# Gradient exchange and the surface energy: where the quadratic form fails

## Question and conventions

How far does gradient exchange lower the surface energy of a Pb surface model in PBE, and how far in PBEsol?

- Formulas are in Hartree atomic units; surface energies are quoted in J/m².
- Metal fills $z\to-\infty$, vacuum $z\to+\infty$. The density $n(z)$ is spin-unpolarized and depends on $z$ alone. A prime means $d/dz$.
- Both functionals are evaluated on the same fixed density. The subject is the exchange part; correlation is left out.
- Exchange energy per area:

$$\frac{E_x}{A}=-A_x\int n^{4/3}F_x(s)\,dz,\qquad A_x=\frac34\left(\frac3\pi\right)^{1/3}.$$

- Reduced gradient, with the local Fermi wave number:

$$s=\frac{|n'|}{2(3\pi^2n)^{1/3}\,n}.$$

- $\Delta\sigma_x$ is the surface energy with $F_x(s)$ minus that with $F_x=1$, for one surface:

$$\Delta\sigma_x=-A_x\int n^{4/3}\,(F_x-1)\,dz.$$

In the bulk of this model $n'=0$, so $F_x=1$ there and no bulk term has to be subtracted.

**Functionals.** PBE and PBEsol share the form

$$F_x(s)=1+\kappa-\frac{\kappa}{1+\mu s^2/\kappa}$$

with $\kappa$ = 0.804. They differ in $\mu$: 0.2195 in PBE, $10/81$ = 0.1235 in PBEsol.

**Density.** The valence density is set by $r_s$ = 2.30, through $n_0=3/(4\pi r_s^3)$. The assumed profile is

$$n(z)=\frac{n_0}{1+e^{z/a}}.$$

**Width.** Far outside, $n\to n_0e^{-z/a}$. The model assumes that this tail decays like the density of a Fermi-level state with no momentum along the surface, under a constant vacuum barrier equal to the work function $W$. That density falls as $e^{-2\sqrt{2W}\,z}$, hence

$$a=\frac{1}{2\sqrt{2W}}.$$

With $W$ = 4.25 eV for polycrystalline Pb (listed by Tran 2019), $a$ = 0.473 Å. All surface energies below belong to this model.

## Wrong attempt

**This section is wrong; its answer must not be used for PBE or PBEsol.**

The attempt puts

$$F_x=1+\mu s^2\qquad\text{at every }z.$$

From the definition of $s$,

$$n^{4/3}s^2=\frac{n'^2}{4(3\pi^2)^{2/3}\,n^{4/3}},$$

so the attempt obtains

$$\Delta\sigma_x=-\frac{A_x\,\mu}{4(3\pi^2)^{2/3}}\int\frac{n'^2}{n^{4/3}}\,dz.$$

Let $f=n/n_0$. The profile obeys $f'=-f(1-f)/a$. Therefore

$$\int\frac{n'^2}{n^{4/3}}dz=\frac{n_0^{2/3}}{a}\int_0^1 f^{-1/3}(1-f)\,df=\frac{n_0^{2/3}}{a}\left(\frac32-\frac35\right)=\frac{9}{10}\,\frac{n_0^{2/3}}{a}.$$

Inserting the data, the attempt reports:

- PBE: $\Delta\sigma_x$ = −0.482 J/m²
- PBEsol: $\Delta\sigma_x$ = −0.271 J/m²
- PBE minus PBEsol: −0.211 J/m²

**Wrong answer:** PBE lowers the exchange surface energy by 0.211 J/m² more than PBEsol, and the two shifts stand in the ratio of the two $\mu$, 1.78.

## Symptom

The integral is right. The trouble shows when the integrand is read plane by plane.

On the profile,

$$s=s_0\,\frac{1-f}{f^{1/3}},\qquad s_0=\frac{1}{2k_Fa},\qquad k_F=(3\pi^2n_0)^{1/3}.$$

With the chosen width this prefactor has a simple meaning. Put $E_F=k_F^2/2$, the free-electron Fermi energy at density $n_0$. Then

$$s_0^2=\frac{1}{4k_F^2a^2}=\frac{2W}{k_F^2}=\frac{W}{E_F}.$$

Here $E_F$ = 9.47 eV and $s_0$ = 0.670. As $f\to0$, $s$ grows without bound.

PBE values along the profile:

| $n/n_0$ | $s$ | $1+\mu s^2$ | PBE $F_x$ |
|---|---|---|---|
| 0.5 | 0.422 | 1.04 | 1.04 |
| 0.1 | 1.30 | 1.37 | 1.25 |
| 0.01 | 3.08 | 3.08 | 1.58 |

The PBE form obeys $F_x<1+\kappa$ = 1.80 for every finite $s$. In the last row the quadratic form breaks that bound.

**The bound on an energy.** Let $f_*$ be the density ratio at which $\mu s^2=\kappa$. For PBE, $f_*$ = 0.0381, at $z_*=a\ln(1/f_*-1)$ = 1.53 Å. Beyond this plane $\mu s^2>\kappa$, since $s$ rises as $f$ falls.

Measure energies per area in the unit

$$\Sigma=A_xn_0^{4/3}a\,\mu s_0^2=\frac{A_x\mu}{4(3\pi^2)^{2/3}}\,\frac{n_0^{2/3}}{a}.$$

Lowering from the region $z>z_*$:

- Claimed by the attempt:

$$\int_0^{f_*}f^{-1/3}(1-f)\,df=\frac32f_*^{2/3}-\frac35f_*^{5/3},$$

 which is 0.167.
- Upper bound from $F_x-1<\kappa$:

$$\frac{\kappa}{\mu s_0^2}\int_0^{f_*}\frac{f^{1/3}}{1-f}\,df,$$

 which is 0.0804.

The claimed tail energy is 2.08 times this upper bound. The answer therefore cannot be a PBE answer.

## Faulty line

> $F_x=1+\mu s^2$ at every $z$.

This is the small-$s$ form. Expanding the PBE expression about $s=0$ gives

$$F_x=1+\mu s^2-\frac{\mu^2}{\kappa}s^4+\dots,$$

a series that converges for $\mu s^2<\kappa$. The tail violates this condition. For a functional *defined* by $F_x=1+\mu s^2$, the factor $9/10$ and the negative sign stand. For PBE and PBEsol the step has no justification.

## Mended derivation

**Step 1: keep the full form.** Combining the constants in $F_x$,

$$F_x-1=\frac{\mu s^2}{1+\mu s^2/\kappa}.$$

**Step 2: insert the profile.** Define

$$\beta=\frac{\mu s_0^2}{\kappa}=\frac{\mu}{4\kappa k_F^2a^2}.$$

Then $\mu s^2/\kappa=\beta(1-f)^2f^{-2/3}$.

Inserting the profile shows where the quadratic form overstates the lowering: the figure gives the contribution per unit $z/a$ for $r_s$ = 2.30 and $W$ = 4.25 eV, with each functional's own $\mu$ in the unit $\Sigma$, so that the quadratic curve is common to both. The full forms lie below it, PBE lower than PBEsol, and the PBE curve has dropped to half the quadratic one at $z_*$. Part of the excess already arises inside this plane.

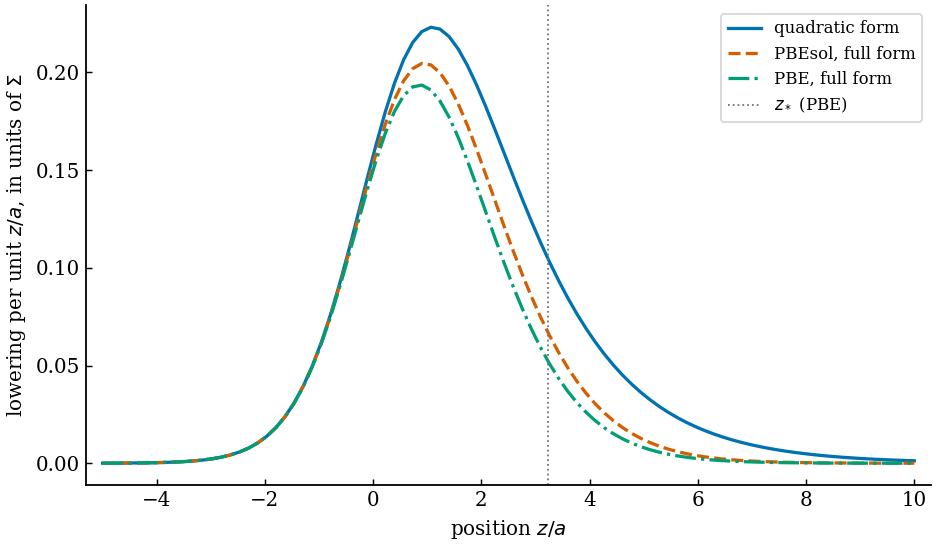

**Step 3: change variable.** Replace $dz$ by $-a\,df/[f(1-f)]$. The limits $z=-\infty,\infty$ become $f=1,0$, and the minus sign reverses them:

$$\boxed{\;\Delta\sigma_x=-\frac{A_x\,\mu}{4(3\pi^2)^{2/3}}\,\frac{n_0^{2/3}}{a}\,J(\beta)\;}$$

$$J(\beta)=\int_0^1\frac{f^{-1/3}(1-f)}{1+\beta(1-f)^2f^{-2/3}}\,df.$$

**Step 4: make the integrand smooth.** With $f=t^3$,

$$J(\beta)=\int_0^1\frac{3t^3(1-t^3)}{t^2+\beta(1-t^3)^2}\,dt.$$

**Step 5: check the limit.** $J(0)=3(1/2-1/5)=9/10$. The quadratic result returns for $\beta\to0$.

**Step 6: use the width condition.** For $a=1/(2\sqrt{2W})$,

$$\beta=\frac{\mu}{\kappa}\,\frac{W}{E_F}.$$

The reduction factor then depends on two ratios: $\mu/\kappa$ from the functional and $W/E_F$ from the surface model.

### What saturation does to the tail

Take a pure exponential tail, $f=e^{-z/a}$, so that $s=s_0f^{-1/3}$. In the unit $\Sigma$, the lowering from beyond the plane with density ratio $f_1$ is

$$3\int_0^{f_1^{1/3}}\frac{t^3}{t^2+\beta}\,dt=\frac32\left[f_1^{2/3}-\beta\ln\left(1+\frac{f_1^{2/3}}{\beta}\right)\right].$$

- Quadratic form: $\frac32f_1^{2/3}$.
- Saturated form for $f_1^{2/3}\ll\beta$: $\frac{3}{4\beta}f_1^{4/3}$.

Saturation changes the power of the density from $2/3$ to $4/3$. The outer tail then contributes in proportion to its local exchange energy, with the factor $\kappa$.

### Two repairs that do not work

**Adding the quartic term.** On the full profile, the $s^4$ term requires

$$\int_0^1\frac{(1-f)^3}{f}\,df,$$

which diverges logarithmically at $f\to0$. The correction to $9/10$ is finite, but it is not proportional to $\beta$ at small $\beta$. Subtracting the two integrands gives

$$\frac9{10}-J(\beta)=\beta K(\beta),\qquad K(\beta)=\int_0^1\frac{(1-f)^3}{f+\beta f^{1/3}(1-f)^2}\,df.$$

For $\beta\to0$, split $K$ in two:

- Replacing $1-f$ by 1 gives $\int_0^1df/(f+\beta f^{1/3})=\frac32\ln[(1+\beta)/\beta]$.
- The remainder tends to $\int_0^1[(1-f)^3-1]\,df/f=-3+\frac32-\frac13=-\frac{11}6$.

Hence

$$\frac9{10}-J(\beta)\simeq\beta\left[\frac32\ln\frac1\beta-\frac{11}6\right]\qquad(\beta\to0).$$

The logarithm is the trace of the tail. The numbers below use the full integral $J$, not this limit.

**Clipping.** Replace $F_x-1$ by the smaller of $\mu s^2$ and $\kappa$. This respects the bound, but

$$\frac{\mu s^2}{1+\mu s^2/\kappa}<\min(\mu s^2,\kappa)\qquad(s>0),$$

so the lowering is still too large. In the PBE case the clipped integral is 0.813, against $J$ = 0.651. Saturation also acts inside $z_*$, where $\mu s^2<\kappa$.

## Size of the error for the Pb model

| | PBE | PBEsol |
|---|---|---|
| $\mu$ | 0.2195 | 0.123 |
| $\beta$ | 0.122 | 0.0689 |
| $J(\beta)$ | 0.651 | 0.717 |

Shifts in J/m², and the overestimate of their magnitude relative to the mended value:

| | Wrong | Mended | Overestimate in % |
|---|---|---|---|
| PBE | −0.482 | −0.349 | 38.2 |
| PBEsol | −0.271 | −0.216 | 25.5 |
| PBE minus PBEsol | −0.211 | −0.133 | 59.0 |

**Mended answer:** PBE lowers the exchange surface energy of this model by 0.133 J/m² more than PBEsol. The attempt overstated the PBE lowering by 0.133 J/m² and the PBEsol lowering by 0.0551 J/m².

### Why the order survives but the ratio does not

At fixed $s>0$ and $\kappa$,

$$\frac{\partial}{\partial\mu}\,\frac{\mu s^2}{1+\mu s^2/\kappa}=\frac{s^2}{(1+\mu s^2/\kappa)^2}>0.$$

Larger $\mu$ thus gives the larger lowering, with or without saturation.

The ratio changes because $J$ falls as $\beta$ rises: $\beta$ stands in the denominator with a positive coefficient. PBE has the larger $\beta$, so

$$\frac{\Delta\sigma_x^{\rm PBE}}{\Delta\sigma_x^{\rm PBEsol}}=\frac{\mu_1J_1}{\mu_2J_2}<\frac{\mu_1}{\mu_2},$$

where 1 labels PBE and 2 labels PBEsol. The mended ratio is 1.61, against 1.78 in the attempt.

### Why the difference suffers most

Write

$$\mu_1J_1-\mu_2J_2=(\mu_1-\mu_2)J_1-\mu_2(J_2-J_1).$$

Since $J_2>J_1$, the left side is smaller than $(\mu_1-\mu_2)J_1$. It is positive by the ordering just shown. Hence

$$\frac{\frac9{10}(\mu_1-\mu_2)}{\mu_1J_1-\mu_2J_2}>\frac{9/10}{J_1}>\frac{9/10}{J_2}.$$

The relative error of the difference exceeds that of either shift. 

### Dependence on the assumed width

Replace $a$ by $\lambda a$ at fixed $n_0$, with assumed factors $\lambda$. Then $\beta$ becomes $\beta/\lambda^2$. The prefactor cancels from the relative error:

| $\lambda$ | PBE overestimate in % | Overestimate of the difference in % |
|---|---|---|
| 0.8 | 52.1 | 81.9 |
| 1 | 38.2 | 59.0 |
| 1.25 | 27.9 | 42.5 |

A sharper profile has larger $s$ at each density ratio, hence larger $\beta$, smaller $J$ and a larger PBE error.

## Working rule

1. Before using $F_x=1+\mu s^2$ in a surface integral, compare $\mu s^2$ with $\kappa$ along the whole profile, including the tail.
2. If the tail carries $s$ to infinity, evaluate the surface integral with the full $F_x$; for the profile used here this gives $J(\beta)$.
3. Compare the energy from beyond $z_*$ with its bound. A violation identifies the missing saturation without a second calculation of the surface energy.